\section*{Persistent spin helix and helical spin modes}

A spin texture can outlive a uniform spin polarisation when its pitch matches the precession of moving electrons. This guide derives two cases: a unidirectional spin-orbit field, where the helix does not decay, and a pure Rashba field, where the slowest mode is a helix with a finite lifetime. Cover the text after each \textbf{Predict} and try the step first.

\subsection*{1. Model and conventions}

Electrons move in the $xy$ plane with isotropic effective mass $m$ and wave vector $\mathbf k=-i\nabla$. The Pauli matrices are $\boldsymbol\sigma$, and spin densities are densities of $\langle\boldsymbol\sigma\rangle$. As a model of a ferroelectric sheet with polarisation direction $\hat{\mathbf P}$, take
\begin{equation}
H=\frac{\hbar^2k^2}{2m}+V(\mathbf r)+\lambda\,\hat{\mathbf P}\cdot(\mathbf k\times\boldsymbol\sigma),\qquad \lambda>0,
\label{eq:H}
\end{equation}
where $V$ is any spin-independent potential, disorder included.

\textbf{Predict:} which spin component appears if $\hat{\mathbf P}=\hat{\mathbf x}$?

Since $k_z=0$, the triple product is $k_y\sigma_z$. The spin-orbit field is unidirectional, along the normal:
\begin{equation}
H=\frac{\hbar^2k^2}{2m}+V(\mathbf r)+\lambda k_y\sigma_z .
\label{eq:uni}
\end{equation}
For $\hat{\mathbf P}=\hat{\mathbf z}$ the same term is $\lambda(k_x\sigma_y-k_y\sigma_x)$, a pure Rashba term with constant $\alpha=\lambda$.

Equal Rashba and linear Dresselhaus constants also give a unidirectional field. In the convention with Dresselhaus term $\beta(k_x\sigma_x-k_y\sigma_y)$, setting $\beta=\alpha$ gives
\begin{equation}
\alpha(k_x\sigma_y-k_y\sigma_x)+\alpha(k_x\sigma_x-k_y\sigma_y)
=2\alpha\,\frac{k_x-k_y}{\sqrt2}\,\frac{\sigma_x+\sigma_y}{\sqrt2}.
\label{eq:equal}
\end{equation}
This is \eqref{eq:uni} with $\lambda=2\alpha$ after separate rotations of the space and spin axes.

\subsection*{2. Removing the unidirectional field}

Complete the square in $k_y$, using $\sigma_z^2=1$:
\begin{equation}
\frac{\hbar^2k_y^2}{2m}+\lambda k_y\sigma_z
=\frac{\hbar^2}{2m}\Bigl(k_y+\frac Q2\sigma_z\Bigr)^2-\frac{\hbar^2Q^2}{8m},
\qquad Q=\frac{2m\lambda}{\hbar^2}.
\label{eq:Q}
\end{equation}

\textbf{Predict:} which position-dependent spin rotation removes the shift of $k_y$?

Take $U=e^{-iQy\sigma_z/2}$. Differentiating it gives $U^\dagger k_yU=k_y-Q\sigma_z/2$, which cancels the shift. Because $V$ depends on position alone and carries no spin, it commutes with $U$. Hence
\begin{equation}
\tilde H=U^\dagger HU=\frac{\hbar^2k^2}{2m}+V(\mathbf r)-\frac{\hbar^2Q^2}{8m}.
\end{equation}
No spin operator remains, so $\tilde H$ commutes with all three $\sigma_i$. Undoing the transformation, $H$ commutes with $\Sigma_i=U\sigma_iU^\dagger$:
\begin{equation}
\begin{aligned}
\Sigma_x&=\sigma_x\cos Qy+\sigma_y\sin Qy,\\
\Sigma_y&=-\sigma_x\sin Qy+\sigma_y\cos Qy,\qquad \Sigma_z=\sigma_z .
\end{aligned}
\label{eq:Sigma}
\end{equation}
Unitary conjugation preserves commutators, so $[\Sigma_x,\Sigma_y]=2i\Sigma_z$ and cyclic permutations hold. The conserved operators $\Sigma_i/2$ generate an SU(2) symmetry.

\textbf{Predict:} what does a uniform polarisation in the rotated frame look like in the laboratory?

Let $f\ge0$ be an occupation function and $|p|\le1$. The density matrix $\tilde\rho=f(\tilde H)(1+p\sigma_x)/2$ commutes with $\tilde H$, so $\rho=U\tilde\rho U^\dagger$ is stationary under $H$. With $n(\mathbf r)$ the electron density, its spin density is
\begin{equation}
\mathbf S(\mathbf r)=p\,n(\mathbf r)\,(\cos Qy,\ \sin Qy,\ 0).
\label{eq:helix}
\end{equation}
This is the persistent spin helix: within model \eqref{eq:uni} it has no decay for any $V(\mathbf r)$. For equal Rashba and Dresselhaus constants, $\lambda=2\alpha$ gives
\begin{equation}
Q=\frac{4m\alpha}{\hbar^2}.
\end{equation}

\subsection*{3. From precession to spin diffusion}

To treat both fields together, write the spin-orbit term as $\lambda k_i\mathbf n_i\cdot\boldsymbol\sigma$, summed over $i=x,y$. The unidirectional case has $\mathbf n_x=0$, $\mathbf n_y=\hat{\mathbf z}$. The Rashba case has $\mathbf n_x=\hat{\mathbf y}$, $\mathbf n_y=-\hat{\mathbf x}$.

For a Hamiltonian $\mathbf b\cdot\boldsymbol\sigma$, the Heisenberg equation gives precession at angular velocity $2\mathbf b/\hbar$. With $\hbar k_i=mv_i$ this becomes
\begin{equation}
\boldsymbol\Omega=\frac{2\lambda}{\hbar}k_i\mathbf n_i=Q\,v_i\mathbf n_i .
\end{equation}

The premises are now: electrons at the Fermi wave number $k_F$ with speed $v=\hbar k_F/m$; isotropic, elastic, spin-independent scattering with time $\tau$; $k_Fv\tau\gg1$ and $Q\ll k_F$; no coupling of spin to charge density; and no spin-dependent part of the velocity. Let $\mathbf s$ be the spin density for one direction of motion and $\mathbf S=\langle\mathbf s\rangle$ its angular average. Then
\begin{equation}
\partial_t\mathbf s+v_i\mathcal D_i\mathbf s=-\frac{\mathbf s-\mathbf S}{\tau},
\qquad \mathcal D_i=\partial_i-Q\,\mathbf n_i\times .
\label{eq:kin}
\end{equation}

\textbf{Predict:} what survives when you average over directions?

The scattering term vanishes, leaving $\partial_t\mathbf S=-\langle v_i\mathcal D_i\mathbf s\rangle$. Let $q$ be the wave number of the texture, with $Qv\tau\ll1$ and $qv\tau\ll1$. To first order, \eqref{eq:kin} gives $\mathbf s=\mathbf S-\tau v_j\mathcal D_j\mathbf S$, because $\partial_t\mathbf S$ is of second order. Insert this and use $\langle v_i\rangle=0$ and $\langle v_iv_j\rangle=v^2\delta_{ij}/2$:
\begin{equation}
\partial_t\mathbf S=D\,\mathcal D_i\mathcal D_i\mathbf S,\qquad D=\frac{v^2\tau}{2}.
\label{eq:diff}
\end{equation}

First check the unidirectional case. For $S_+=S_x+iS_y$, the product $\hat{\mathbf z}\times$ acts as multiplication by $i$. A wave $S_+\propto e^{iqy-\Gamma t}$ therefore has
\begin{equation}
\Gamma=D(q-Q)^2 .
\label{eq:gammauni}
\end{equation}
A uniform in-plane spin decays at rate $DQ^2$, while $q=Q$ gives zero, in agreement with \eqref{eq:helix}.

\subsection*{4. The slowest Rashba mode}

For pure Rashba coupling call the precession wave number $Q_0=2m\alpha/\hbar^2$. The model is invariant under joint rotations of space and spin about $z$, so choose the wave vector along $x$: $\mathbf S\propto e^{iqx-\Gamma t}$. Then
\begin{equation}
-\mathcal D_i\mathcal D_i=q^2+2iqQ_0\,\hat{\mathbf y}\times
-Q_0^2\bigl[(\hat{\mathbf y}\times)^2+(\hat{\mathbf x}\times)^2\bigr].
\end{equation}

\textbf{Predict:} which components does $\hat{\mathbf y}\times$ couple?

It couples $S_x$ and $S_z$. The operator $-(\hat{\mathbf y}\times)^2$ projects onto the $xz$ plane and $-(\hat{\mathbf x}\times)^2$ onto the $yz$ plane. With $\kappa=q/Q_0$,
\begin{equation}
\frac{\Gamma}{DQ_0^2}\begin{pmatrix}S_x\\S_z\end{pmatrix}
=\begin{pmatrix}\kappa^2+1&2i\kappa\\-2i\kappa&\kappa^2+2\end{pmatrix}
\begin{pmatrix}S_x\\S_z\end{pmatrix}.
\label{eq:M}
\end{equation}
The component $S_y$ decouples, with $\Gamma=DQ_0^2(\kappa^2+1)$. The trace and determinant of the matrix give
\begin{equation}
\frac{\Gamma_\pm}{DQ_0^2}=\kappa^2+\frac32\pm w,\qquad
w=\sqrt{\frac14+4\kappa^2}.
\end{equation}

\textbf{Predict:} is the lower branch slowest at $\kappa=0$?

Substitute $\kappa^2=(w^2-1/4)/4$ and complete the square:
\begin{equation}
\frac{\Gamma_-}{DQ_0^2}=\frac{(w-2)^2}{4}+\frac7{16}.
\end{equation}
The minimum lies at $w=2$, so the answer is no:
\begin{equation}
q_*=\frac{\sqrt{15}}4\,Q_0,\qquad \Gamma_*=\frac7{16}DQ_0^2 .
\end{equation}
The other two branches have $\Gamma\ge DQ_0^2$, so this is the slowest mode of all three. At $q=0$, \eqref{eq:M} gives a uniform $S_z$ the lifetime $\tau_z=1/(2DQ_0^2)$. Therefore
\begin{equation}
\tau_*=\frac1{\Gamma_*}=\frac{32}{7}\,\tau_z .
\label{eq:life}
\end{equation}
Solving \eqref{eq:M} for the eigenvector gives $S_z/S_x=i\sqrt{3/5}$. The real texture is an elliptical helix,
\begin{equation}
(S_x,S_z)\propto\bigl(\cos q_*x,\ -\sqrt{3/5}\,\sin q_*x\bigr)e^{-t/\tau_*}.
\end{equation}

Completing the square in $w$ puts the minimum of the lower Rashba branch at a nonzero wave number. The figure shows this branch, $\Gamma_-/(DQ_0^2)$, against $q/Q_0$, together with the unidirectional rate \eqref{eq:gammauni} for $Q=Q_0$ and the same $D$. Both curves start at 1 and fall as the texture winds, but the unidirectional rate reaches zero at $q=Q$, whereas the Rashba rate stops at 7/16.

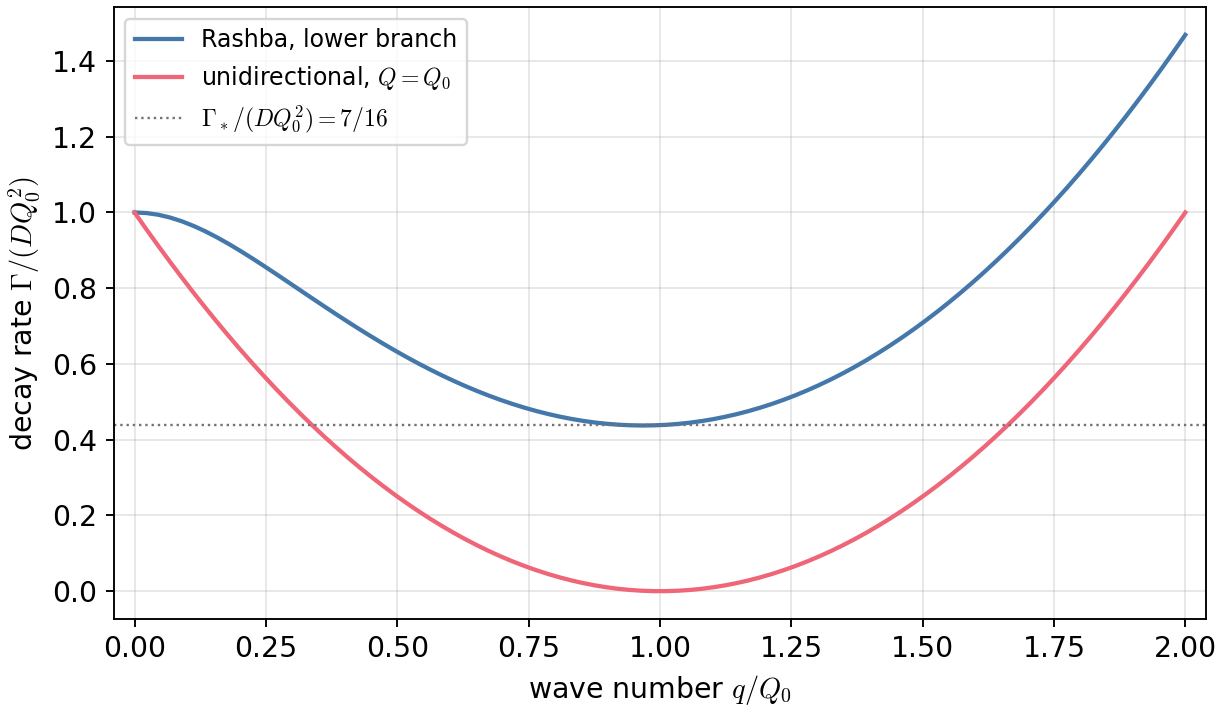

\subsection*{5. Numerical illustration: a model SnTe monolayer}

Model a ferroelectric SnTe monolayer polarised along $x$ by \eqref{eq:uni}. All its parameters are assumed: $m=0.1\,m_e$ with $m_e$ the free-electron mass, $\lambda=5$ meV nm, $k_F=0.5$ nm$^{-1}$ and $\tau=30$ fs.

\textbf{Predict:} which of these parameters fix the pitch?

By \eqref{eq:Q}, $m$ and $\lambda$ do. They give $Q=0.0131$ nm$^{-1}$ and a pitch $2\pi/Q=479$ nm. The parameters of the diffusive description are $Qv\tau=0.228$, $Q/k_F=0.0262$ and $k_Fv\tau=8.68$, with $D=50.3$ cm$^2$/s. A uniform in-plane spin then decays in $1/(DQ^2)=1.16$ ps, whereas the helix at $q=Q$ does not decay in this model.

For comparison, turn the model polarisation to the normal and keep all parameters, so that $\alpha=\lambda$ and $Q_0=Q$. A uniform $S_z$ now lives for $\tau_z=0.578$ ps. The slowest helix has wavelength $2\pi/q_*=494$ nm and lifetime $\tau_*=2.64$ ps. Turning the polarisation thus replaces an undamped helix by one with a finite lifetime.